# When adiabatic switching crosses a resonance

Take a model of the vibrations of the plasma ion H$_3^+$: a symmetric stretch (s) and a degenerate bend (b), with fixed vibrational angular momentum. Let $\phi=2(\theta_s-\theta_b)$, and let $I$ be its conjugate action. All other actions are conserved. The model Hamiltonian, up to terms independent of $I$ and $\phi$, is

$$H=(\Omega_0+sD)\,I+s\,v(I)\cos\phi,\qquad \Omega=\Omega_0+sD.$$

The switch is $s=\tau-\sin(2\pi\tau)/(2\pi)$ with $\tau=t/T$; $s$ is constant before and after. Thus $\Omega$ does not depend on $I$.

## Where the assumption enters

To first order in $v$, $\dot I=sv\sin\phi$ and $\dot\phi=\Omega$. The action of the coupled system is $J=I+sv\cos\phi/\Omega$, so

$$\dot J=v\,\frac{d}{dt}\!\left(\frac{s}{\Omega}\right)\cos\phi=\frac{v\,\Omega_0\,\dot s}{\Omega^2}\cos\phi .$$

**Predict:** what does each integration by parts cost?

It costs a division by $\Omega$, which requires $\Omega\neq0$ throughout. That is the no-resonance assumption. Each step also differentiates the slow factor, gaining $1/T$. If the $k$-th derivative of $s$ is the first to jump at the ends, the first surviving end term scales as $T^{-k}$. Here $s'=s''=0$ at both ends and $s'''=4\pi^2$ (primes mean $d/d\tau$), so $k=3$ and

$$\Delta J\simeq-\frac{4\pi^2v\,\Omega_0}{T^3}\left[\frac{\sin\phi}{\Omega^5}\right]_0^T .$$

**Predict:** what survives an average over initial angles?

The first-order term averages to zero. The map from initial to final $(J,\phi)$ is canonical, and expanding it to second order in its generator gives

$$\langle\Delta J\rangle=\tfrac12\,\frac{d}{dI}\langle\Delta J^2\rangle .$$

The averaged error therefore scales as $T^{-2k}$, here $T^{-6}$.

## Drop the assumption

Let $\Omega$ vanish once, at $s_*=-\Omega_0/D$ with $0<s_*<1$, reached at $\tau_*$.

**Predict:** does a slower switch still help?

Return to $\dot I=sv\sin\phi$, which has no denominator. Near the crossing,

$$\phi\simeq\phi_*+\tfrac12\beta(t-t_*)^2,\qquad \beta=\frac{D\,s'(\tau_*)}{T}.$$

The Fresnel integral gives the leading correction

$$\Delta J_{\rm res}=v s_*\sqrt{\frac{2\pi}{|\beta|}}\;\sin\!\left(\phi_*+\tfrac{\pi}{4}\,\mathrm{sgn}\,\beta\right).$$

The end term of order $T^0$ is absorbed in the change from $I$ to $J$; the other end terms remain of order $T^{-3}$. The root mean square over initial angles is

$$\Delta J_{\rm rms}=v s_*\sqrt{\frac{\pi T}{|D|\,s'(\tau_*)}} .$$

So quadrupling $T$ doubles the error. The averaged error now grows as $T$ when $v^2$ varies with $I$. These laws hold to leading order in $v$ and for large $|\Omega_0|T$ at fixed $D/\Omega_0$.

## Size in the H$_3^+$ model

Assume $\hbar\Omega_0=$ 10 meV, $\hbar D=$ −20 meV, $v=$ 0.1 meV at the initial action, and $T=$ 5 ps. Then $s_*=\tau_*=1/2$ and $s'(\tau_*)=2$.

| Quantity (rms) | Value |
|---|---|
| $\Delta J$ from the crossing | 0.0386 $\hbar$ |
| Level error $\lvert\Omega_0+D\rvert\,\Delta J$ | 0.386 meV |
| $\Delta J$ from the $t=0$ end term | 6.37 × 10⁻⁷ $\hbar$ |

**Predict:** what if the sign of $D$ is reversed?

Then $\Omega$ never vanishes, the crossing term disappears, and the end terms set the error. In this model the crossing raises the rms action error more than a thousandfold.

The two error curves move apart as the switch slows. They show the rms $\Delta J$ from the full integrals at first order in $v$, against $T$, for $\hbar D=$ −20 meV and for the reversed sign, with $\hbar\Omega_0=$ 10 meV and $v=$ 0.1 meV held fixed. A longer switching time increases the error when the resonance is crossed, but suppresses it steeply when $\Omega$ never vanishes.

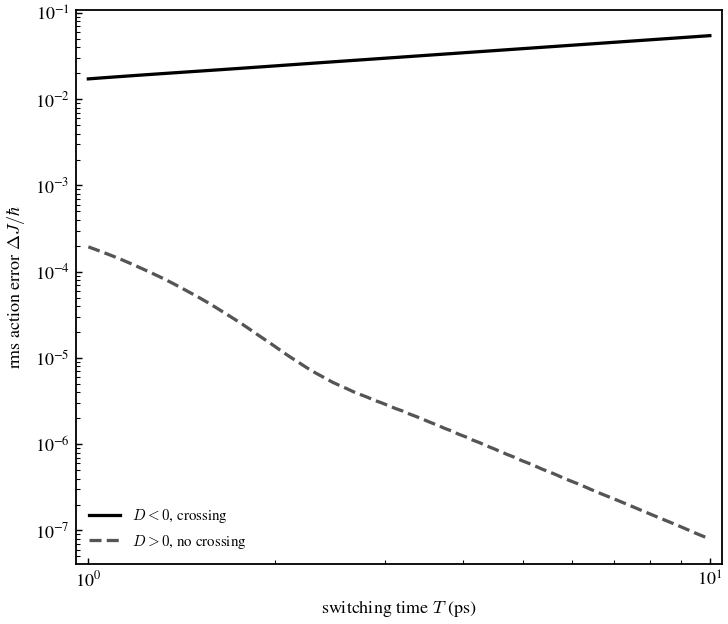

